# Hysteresis of coherent hydride plateaux

In a coherent metal cube whose faces stay flat and do not tilt, a non-uniform hydrogen composition costs elastic energy. This energy makes the free energy concave between the two phases. A cube in contact with hydrogen gas then meets a barrier proportional to its volume, and absorption and desorption occur at different pressures.

## Premises and conventions

- A cube holds $N$ interstitial sites, each with crystal volume $v$. The local fraction of filled sites is $c$, its mean over the cube is $\bar c$, and $\langle\cdot\rangle$ denotes a volume average.
- The stress-free crystal expands isotropically and linearly with composition: its strain is $\varepsilon_0 c\,\delta_{ij}$, measured from $c=0$.
- Elasticity is linear, with moduli independent of $c$. It is first taken as isotropic, with shear modulus $G>0$ and Poisson ratio $0\le\nu<1/2$. Section 6 treats a cubic crystal.
- The lattice stays coherent: no dislocations and no cracks.
- The cube faces stay flat. They may shift along their normals but not tilt, and they carry no shear traction and no net normal force. Work done by the gas pressure on the solid is dropped.
- The cube is above the critical size in this sense: it can hold two coherent phases, and interface and surface energies are set to zero.
- $f(c)$ is the smooth free energy per site of the uniform, stress-free crystal. All energies $f$, $A$, $\mu$ are per site or per H atom.
- The gas is ideal H$_2$ at fixed temperature $T$. Pressure is changed slowly, and the cube leaves a metastable state when the barrier along $\bar c$ has vanished.

## 1. Coherent elastic energy

Write $\delta=c-\bar c$, so that $\langle\delta\rangle=0$. Split the displacement into a uniform expansion and a gradient:

$$\mathbf u=\varepsilon_0\bar c\,\mathbf r+\nabla\psi,\qquad \partial_n\psi=0\ \text{on the faces}.$$

The elastic strain is total strain minus stress-free strain:

$$e_{ij}=\partial_i\partial_j\psi-\varepsilon_0\delta\,\delta_{ij}.$$

With $\lambda=2G\nu/(1-2\nu)$ the stress is $\sigma_{ij}=\lambda e_{kk}\delta_{ij}+2Ge_{ij}$. Its divergence is

$$\partial_j\sigma_{ij}=\partial_i\left[(\lambda+2G)\nabla^2\psi-(3\lambda+2G)\varepsilon_0\delta\right].$$

Equilibrium therefore holds if

$$\nabla^2\psi=\frac{3\lambda+2G}{\lambda+2G}\,\varepsilon_0\delta=\frac{1+\nu}{1-\nu}\,\varepsilon_0\delta .$$

This equation is solvable with $\partial_n\psi=0$, because $\langle\delta\rangle=0$.

The face conditions are met:

- On a face normal to $x$, $\partial_x\psi=0$ at every point. Hence $\partial_y\partial_x\psi=\partial_z\partial_x\psi=0$ there, and the shear traction vanishes.
- The volume averages of $\partial_x^2\psi$ and $\delta$ vanish, and likewise for $y$ and $z$, so $\langle\sigma_{xx}\rangle=0$. The side faces carry no shear, so the normal force is the same through every section normal to $x$. It is therefore zero on the end faces.

The elastic energy is quadratic and positive in the elastic strain, so this equilibrium is its minimum among displacements that keep each face flat and parallel to its original orientation.

The trace of the stress follows:

$$\sigma_{kk}=(3\lambda+2G)\left(\frac{1+\nu}{1-\nu}-3\right)\varepsilon_0\delta=-4G\,\frac{1+\nu}{1-\nu}\,\varepsilon_0\delta .$$

In the energy $\tfrac12\int\sigma_{ij}e_{ij}\,dV$, the part containing the total strain becomes a surface integral of traction times displacement. It vanishes: each face has a uniform normal displacement, zero net normal force and zero shear traction. What remains is

$$E_{\rm el}=-\tfrac12\varepsilon_0\int\sigma_{kk}\,c\,dV .$$

Since $\langle\delta c\rangle=\langle\delta^2\rangle$,

$$\boxed{\frac{E_{\rm el}}{N}=A\left(\langle c^2\rangle-\bar c^{\,2}\right),\qquad A=2vG\varepsilon_0^2\,\frac{1+\nu}{1-\nu}}$$

The spatial arrangement has dropped out; the distribution of $c$ values remains. If $c$ is read as a site occupation, 0 or 1, then $c^2=c$ and the expression becomes $A\bar c(1-\bar c)$, a function of the mean alone. Below, $c$ is the smooth local composition and $f$ already describes the relaxed uniform solution, so the variance form is the one to add to $f$.

## 2. Lowest free energy at fixed mean composition

The total free energy per site is

$$\langle f(c)\rangle+A\langle c^2\rangle-A\bar c^{\,2}=\langle\phi(c)\rangle-A\bar c^{\,2},\qquad \phi(c)=f(c)+Ac^2 .$$

At fixed $\bar c$ the last term is constant. It remains to minimise $\langle\phi\rangle$. Let $\phi^{*}$ be the lower convex envelope of $\phi$. By Jensen's inequality,

$$\langle\phi(c)\rangle\ge\langle\phi^{*}(c)\rangle\ge\phi^{*}(\bar c).$$

Premise: $\phi$ has one common tangent, touching at $c_\alpha<c_\beta$ with slope $\mu_0$, and equals its envelope outside this interval. These contact points are the **coherent phase limits**:

$$\phi'(c_\alpha)=\phi'(c_\beta)=\frac{\phi(c_\beta)-\phi(c_\alpha)}{c_\beta-c_\alpha}=\mu_0 .$$

Between them, equality is reached by a mixture of $c_\alpha$ and $c_\beta$ in lever-rule proportions. The lowest free energy per site is thus

$$F(\bar c)=\begin{cases} f(\bar c), & \bar c\le c_\alpha\ \text{or}\ \bar c\ge c_\beta,\\[2pt] \phi(c_\alpha)+\mu_0(\bar c-c_\alpha)-A\bar c^{\,2}, & c_\alpha\le\bar c\le c_\beta. \end{cases}$$

## 3. A plateau that slopes downwards

The chemical potential of hydrogen in the two-phase range is

$$\mu=\frac{dF}{d\bar c}=\mu_0-2A\bar c .$$

It falls as hydrogen is added. At its ends it joins the single-phase branches continuously, because $f'=\phi'-2Ac$. The end values are

$$\mu_{\rm abs}=f'(c_\alpha)=\mu_0-2Ac_\alpha,\qquad \mu_{\rm des}=f'(c_\beta)=\mu_0-2Ac_\beta .$$

With $\bar c$ held fixed, the mixture is the state of lowest free energy. With $\mu$ held fixed by a gas reservoir, this stability is lost, as follows.

## 4. The barrier in an open cube

At fixed $\mu$ the function to minimise is $\omega(\bar c)=F(\bar c)-\mu\bar c$ per site. In the two-phase range

$$\omega''=-2A<0,$$

so no mixture is a minimum.

Further premise: $f''>0$ for $c\le c_\alpha$ and for $c\ge c_\beta$, and both single-phase branches extend over all $\mu$ between $\mu_{\rm des}$ and $\mu_{\rm abs}$. The condition on $f''$ is separate from the common tangent, since $\phi''>0$ gives no more than $f''>-2A$. If $f''$ changed sign from positive to negative at some $c_s<c_\alpha$ and stayed negative up to $c_\alpha$, the uniform $\alpha$ state would lose its minimum at $c_s$, and $c_\alpha$ would not set the absorption pressure.

**Absorption.** On the $\alpha$ branch $f'$ rises up to $\mu_{\rm abs}$. For $\mu_{\rm des}<\mu<\mu_{\rm abs}$ there is a minimum at some $c_1<c_\alpha$. The top of the barrier lies where $\omega'=0$ in the two-phase range:

$$c^{*}=\frac{\mu_0-\mu}{2A},\qquad c^{*}-c_\alpha=\frac{\mu_{\rm abs}-\mu}{2A}.$$

For the whole cube the barrier is

$$\Delta\Omega=N\left[\frac{(\mu_{\rm abs}-\mu)^2}{4A}+\omega(c_\alpha)-\omega(c_1)\right].$$

The last two terms together are positive, because $\omega$ rises from $c_1$ to $c_\alpha$. Every continuous path from $\alpha$ to $\beta$ passes through $\bar c=c^{*}$, where its free energy is at least $NF(c^{*})$. No spatial arrangement avoids the barrier, and at fixed $\mu$ it is proportional to $N$.

As $\mu\to\mu_{\rm abs}$, $c_1\to c_\alpha$ and both parts vanish. At $\mu=\mu_{\rm abs}$ the slope in the two-phase range is

$$\omega'(\bar c)=-2A(\bar c-c_\alpha)<0\qquad(\bar c>c_\alpha),$$

so the cube fills through the whole range and stops on the $\beta$ branch, where $f'(c)=\mu_{\rm abs}$.

**Desorption.** The same steps from the other side give a barrier of at least $NA(c_\beta-c^{*})^2$. It vanishes at $\mu_{\rm des}$, and the cube empties through the whole range.

The two switching potentials differ by

$$\mu_{\rm abs}-\mu_{\rm des}=2(c_\beta-c_\alpha)A.$$

## 5. From chemical potential to pressure

Equilibrium of $\tfrac12\mathrm H_2\rightleftharpoons\mathrm H$ and the ideal-gas law give

$$\mu=\tfrac12\mu_{\mathrm H_2}^\circ(T)+\tfrac12kT\ln\frac{p}{p^\circ}.$$

Subtracting the two switching conditions removes the standard terms:

$$\boxed{\ln\frac{p_{\rm abs}}{p_{\rm des}}=\frac{2(\mu_{\rm abs}-\mu_{\rm des})}{kT}=\frac{4A(c_\beta-c_\alpha)}{kT}}$$

One factor 2 comes from the derivative of $A\bar c^{\,2}$, the other from the two atoms in H$_2$.

## 6. Cubic crystals with cube edges along ⟨100⟩

Let the crystal have constants $C_{11},C_{12},C_{44}$, with $C_{44}\ge(C_{11}-C_{12})/2$. Compare it with the isotropic solid that shares $C_{11}$ and $C_{12}$:

$$G=\frac{C_{11}-C_{12}}2,\qquad \nu=\frac{C_{12}}{C_{11}+C_{12}} .$$

At equal strain, the energy density of the cubic crystal exceeds that of the isotropic solid by

$$2(C_{44}-G)\left(e_{xy}^2+e_{yz}^2+e_{zx}^2\right)\ge0 .$$

Hence the elastic energy of any arrangement is at least $NA(\langle c^2\rangle-\bar c^{\,2})$, with

$$A=v\varepsilon_0^2\,\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .$$

Layers normal to [100] reach this bound: $c$ and $\psi$ then depend on $x$ alone, and all shear strains vanish. A two-phase mixture of any proportions can be arranged in such layers. The minimum $F(\bar c)$ is therefore the same function as before, and sections 2 to 5 hold with this $A$. In the cubic crystal the energy may depend on arrangement; its lowest value is what enters the result.

## 7. Illustration: one palladium nanocube

**Phase limits.** Take a model lattice gas with attraction parameter $J$ and site energy $\epsilon$:

$$f=kT\left[c\ln c+(1-c)\ln(1-c)\right]+\epsilon c-Jc^2 .$$

Then

$$\phi-(\epsilon-J+A)c=kT\left[c\ln c+(1-c)\ln(1-c)\right]+(J-A)c(1-c).$$

The right side is symmetric about $c=1/2$. For $(J-A)/kT>2$ it has two equal minima, so the common tangent has slope $\mu_0=\epsilon-J+A$, and

$$\ln\frac{1-c_\alpha}{c_\alpha}=\frac{J-A}{kT}(1-2c_\alpha),\qquad c_\beta=1-c_\alpha ,$$

where $c_\alpha<1/2$ is the root below the middle. The branch condition reads $kT/[2c_\alpha(1-c_\alpha)]>J$. It then holds on both single-phase branches, since $1/[c(1-c)]$ increases away from $c=1/2$.

**Inputs.** The compiled room-temperature constants of Pd listed by D. N. Blaschke are $C_{11}$ = 227.1 GPa, $C_{12}$ = 176.04 GPa and $C_{44}$ = 71.73 GPa. They satisfy the inequality of section 6. The temperature is 300 K and the cube edge is 30 nm. Assumed model parameters are $v$ = 15 Å$^3$, $\varepsilon_0$ = 0.06 and $J$ = 120 meV. The site energy $\epsilon$ cancels from the pressure ratio.

**Evaluation.**

| Quantity | Value |
|---|---|
| $G=(C_{11}-C_{12})/2$ | 25.5 GPa |
| $\nu=C_{12}/(C_{11}+C_{12})$ | 0.437 |
| $A$ | 43.9 meV |
| $A/kT$ | 1.70 |
| $(J-A)/kT$ | 2.94 |
| $c_\alpha$ | 0.0762 |
| $c_\beta$ | 0.924 |
| $kT/[2c_\alpha(1-c_\alpha)]$ | 184 meV |
| $J$ | 120 meV |

The common tangent exists and the branch condition is met. The hysteresis is

$$\ln\frac{p_{\rm abs}}{p_{\rm des}}=\frac{4A(c_\beta-c_\alpha)}{kT},$$

which evaluates to 5.76, a pressure ratio of 316.

The gas pressure $p$ runs from $p_{\rm des}$ at the left edge of the plot to $p_{\rm abs}$ at the right edge, relative to the pressure $p_m$ of the mid-potential $(\mu_{\rm abs}+\mu_{\rm des})/2$; the curves give the compositions at which $\omega'=0$, for $T$ = 300 K, $J$ = 120 meV and $A$ = 43.9 meV. Between the two single-phase minima lies the mixture $c^{*}$, the top of the barrier. It meets the $\alpha$ branch at $p_{\rm abs}$ and the $\beta$ branch at $p_{\rm des}$, where the respective barriers to absorption and desorption vanish.

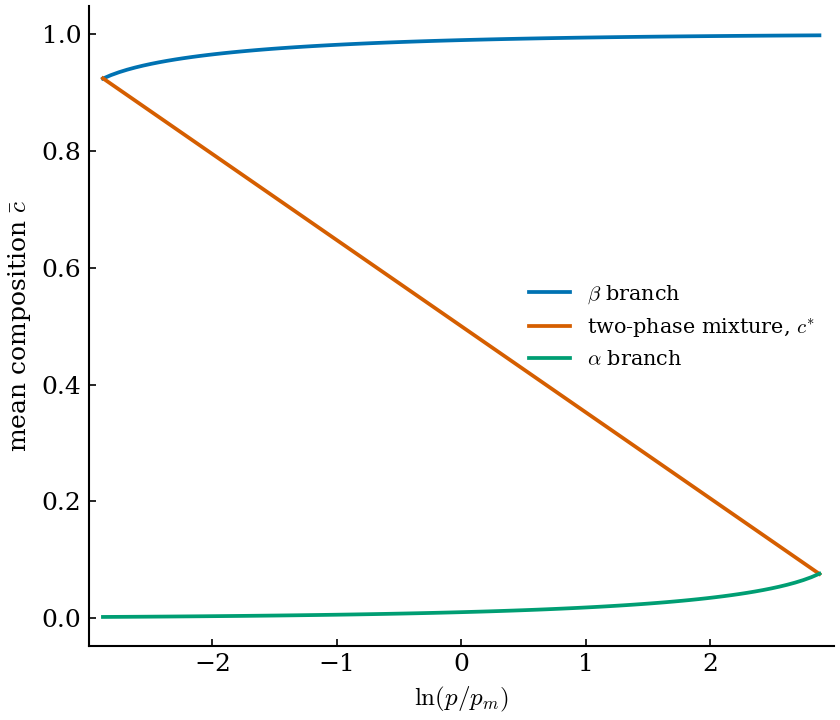

**Thermal crossing.** The cube has $N=L^3/v$ = 1.80 × 10⁶ sites. At the mid-potential $(\mu_{\rm abs}+\mu_{\rm des})/2$ the barrier is at least $NA(c_\beta-c_\alpha)^2/4$, or 5.49 × 10⁵ $kT$. Suppose instead that the cube can cross a barrier of $b\,kT$, with $b$ = 40 assumed. The bound of section 4 gives

$$\mu_{\rm abs}-\mu\le\sqrt{\frac{4AbkT}{N}}$$

at the earlier absorption switch, and the same limit applies at desorption. The logarithmic width therefore shrinks by at most $8\sqrt{bA/(NkT)}$ = 0.0491. In this model cube the coherent barrier keeps the two plateaux apart, with the pressure ratio set by $A$ and the coherent phase limits.